\section*{Liquid density from an immersed quartz cantilever: solution key (20 marks)}

\textbf{Problem.} A uniform quartz cantilever of length $L$, width $b$ and thickness $h$ vibrates along its thickness, first in vacuum and then in liquid nitrogen. Its lowest frequency in the liquid is a fraction $r$ of that in vacuum. Find the liquid density $\rho_f$ from a beam model with two displacement functions, and compare this model with the continuous beam.

\textbf{Data.} $L=2$ mm, $b=0.1$ mm, $h=0.01$ mm and $r=0.543$. The reading $r$ is made up for the exercise, so the density found belongs to the model liquid.

\textbf{Premises.} The beam is linear, elastic and slender, with mass density $\rho_c$. Its dimensions and stiffness are the same in vacuum and in the liquid. The liquid is unbounded, inviscid and incompressible, starts from rest and is disturbed with small amplitude. Its flow is taken as planar in each cross-section, and the section acts on it as a flat strip (leading order for $b/L\to0$ and $h/b\to0$).

\subsection*{(a) Mass added by the liquid (5 marks)}

Let $y$ run across the width and $z$ along the motion. With $a=b/2$, use elliptic coordinates
\begin{equation}
y=a\cosh\xi\cos\eta,\qquad z=a\sinh\xi\sin\eta,\qquad \xi\ge0,\quad 0\le\eta<2\pi .
\end{equation}
The strip is $\xi=0$. For a strip velocity $V$ along $z$, and with the liquid velocity equal to $\nabla\phi$, the potential is
\begin{equation}
\phi=-aV e^{-\xi}\sin\eta .
\end{equation}
It satisfies Laplace's equation, since $\phi_{\xi\xi}+\phi_{\eta\eta}=0$, and it decays far away. On the strip $\phi_\xi=aV\sin\eta=V\,\partial z/\partial\xi$, so the liquid has the normal velocity of the strip.

The coordinates are conformal, so the kinetic energy per unit length is
\begin{equation}
T'=\frac{\rho_f}{2}\int_0^\infty\!\!\int_0^{2\pi}
\left(\phi_\xi^2+\phi_\eta^2\right)d\eta\,d\xi
=\frac12\,\pi\rho_f a^2V^2 .
\end{equation}
The liquid therefore adds the mass $\pi\rho_f b^2/4$ per unit length. The total masses per unit length are
\begin{equation}
\mu_{\rm vac}=\rho_c bh,\qquad
\mu_{\rm liq}=\rho_c bh+\frac{\pi}{4}\rho_f b^2 .
\label{mass}
\end{equation}

\subsection*{(b) Two-function beam (6 marks)}

Let $x$ be the distance from the clamp and $s=x/L$. Restrict the deflection to
\begin{equation}
w(x,t)=q_1(t)\,s^2+q_2(t)\,s^3 .
\end{equation}
Both functions have zero deflection and zero slope at the clamp. Two functions give two modes, which allows a test of whether the frequency ratio depends on the mode. With Young's modulus $E$ along the beam and $I=bh^3/12$, the energies are
\begin{equation}
T=\frac{\mu L}{2}\,\dot q^{T}G\dot q,\qquad
U=\frac{EI}{2L^3}\,q^{T}Kq,
\end{equation}
where integration of the products of the functions, and of their second derivatives, over $0\le s\le1$ gives
\begin{equation}
G=\left(\begin{array}{cc}1/5&1/6\\1/6&1/7\end{array}\right),\qquad
K=\left(\begin{array}{cc}4&6\\6&12\end{array}\right).
\end{equation}
For motion at angular frequency $\omega$, define $\lambda=\mu L^4\omega^2/(EI)$. The condition $\det(K-\lambda G)=0$ becomes, with $\lambda=12\nu$,
\begin{equation}
\nu^2-102\,\nu+105=0,\qquad
\nu=51\pm8\sqrt{39} .
\end{equation}
The smaller root belongs to mode 1. Neither root contains $\mu$. Hence, for $j=1,2$,
\begin{equation}
f_j=\frac{1}{2\pi}\sqrt{\frac{\lambda_jEI}{\mu L^4}},\qquad
\left(\frac{f_{j,\rm vac}}{f_{j,\rm liq}}\right)^2
=\frac{\mu_{\rm liq}}{\mu_{\rm vac}}
=1+\frac{\pi\rho_f b}{4\rho_c h} .
\label{ratio}
\end{equation}
The ratio is the same for both modes and does not contain $E$ or $L$.

\subsection*{(c) Density of the liquid (5 marks)}

With $r=f_{\rm liq}/f_{\rm vac}$, equation (\ref{ratio}) gives
\begin{equation}
\rho_f=\frac{4\rho_c h}{\pi b}\left(\frac1{r^2}-1\right).
\label{density}
\end{equation}
The beam density follows from the hexagonal cell. Compiled values at 298 K are $a_{\rm q}=4.9137$ \AA{} and $c_{\rm q}=5.4047$ \AA{} (John P. Sutter 2016), and the model uses them in the bath as well. The exercise gives three SiO$_2$ units per cell and the atomic masses $m_{\rm Si}=28.085$ amu and $m_{\rm O}=15.999$ amu. Thus
\begin{equation}
\rho_c=\frac{3(m_{\rm Si}+2m_{\rm O})}{(\sqrt3/2)\,a_{\rm q}^2c_{\rm q}}
=2.65\ \mathrm{g/cm^3},
\end{equation}
and equation (\ref{density}) yields
\begin{equation}
\rho_f=0.806\ \mathrm{g/cm^3}.
\end{equation}
Differentiation of equation (\ref{density}) gives the effect of a small reading error:
\begin{equation}
\frac{d\rho_f}{\rho_f}=-\frac{2}{1-r^2}\,\frac{dr}{r}
=-2.84\,\frac{dr}{r}.
\end{equation}
A reading that is too high therefore gives a density that is too low.

The density falls as the frequency ratio rises, steeply at small $r$ and more gently towards $r=1$, where it reaches zero. The curve shows equation (\ref{density}) with $b=0.1$ mm, $h=0.01$ mm and $\rho_c=2.65$ g/cm$^3$ held fixed. The marked lines cross on it at the reading $r=0.543$ and the density $\rho_f=0.806$ g/cm$^3$.

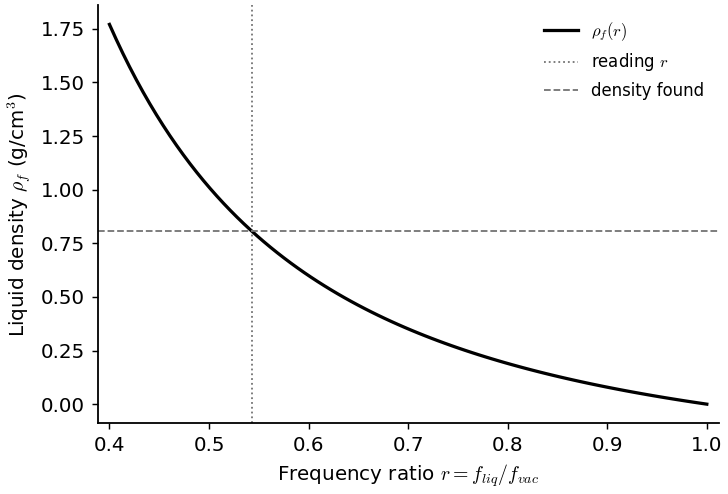

\subsection*{(d) Comparison with the continuous beam (4 marks)}

Let the beam lie along the crystal $c$ axis. Under uniaxial stress along $c$, the two transverse strains are equal, and zero transverse stress fixes them at $-C_{13}/(C_{11}+C_{12})$ times the axial strain. Hence
\begin{equation}
E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}}=103\ \mathrm{GPa},
\end{equation}
from the compiled values $C_{11}=86.79$, $C_{12}=6.986$, $C_{13}=11.75$ and $C_{33}=105.49$ GPa at 298 K (Mingyu Xie 2023), also used in the bath.

Without the restriction to two functions, the mode shape $w(x)$ obeys
\begin{equation}
EI\,\frac{d^4w}{dx^4}=\mu\omega^2w .
\end{equation}
With $\lambda=\kappa^4$, the shapes that satisfy the clamp conditions are
\begin{equation}
w=A(\cosh\kappa s-\cos\kappa s)+B(\sinh\kappa s-\sin\kappa s).
\end{equation}
At the free end, $w''=w'''=0$. A nonzero solution for $A$ and $B$ then requires
\begin{equation}
1+\cos\kappa\cosh\kappa=0 .
\end{equation}
This condition does not contain $\mu$ either, so equation (\ref{ratio}) holds for each mode of the continuous beam under the stated premises. The masses in equation (\ref{mass}) give the following frequencies.

\begin{center}
\begin{tabular}{lcccc}
Beam and mode & $\lambda$ & $f_{\rm vac}$ (kHz) & $f_{\rm liq}$ (kHz) & $f_{\rm vac}/f_{\rm liq}$\\
\hline
Two functions, 1 & 12.48 & 2.52 & 1.37 & 1.84\\
Two functions, 2 & 1211.5 & 24.9 & 13.5 & 1.84\\
Continuous, 1 & 12.36 & 2.51 & 1.36 & 1.84\\
Continuous, 2 & 485.5 & 15.7 & 8.55 & 1.84
\end{tabular}
\end{center}

The two-function frequencies lie above those of the continuous beam, but the frequency ratios agree. The restricted shapes change $\lambda$, which cancels from the ratio. Both beams therefore give the same $\rho_f$ from the reading $r$.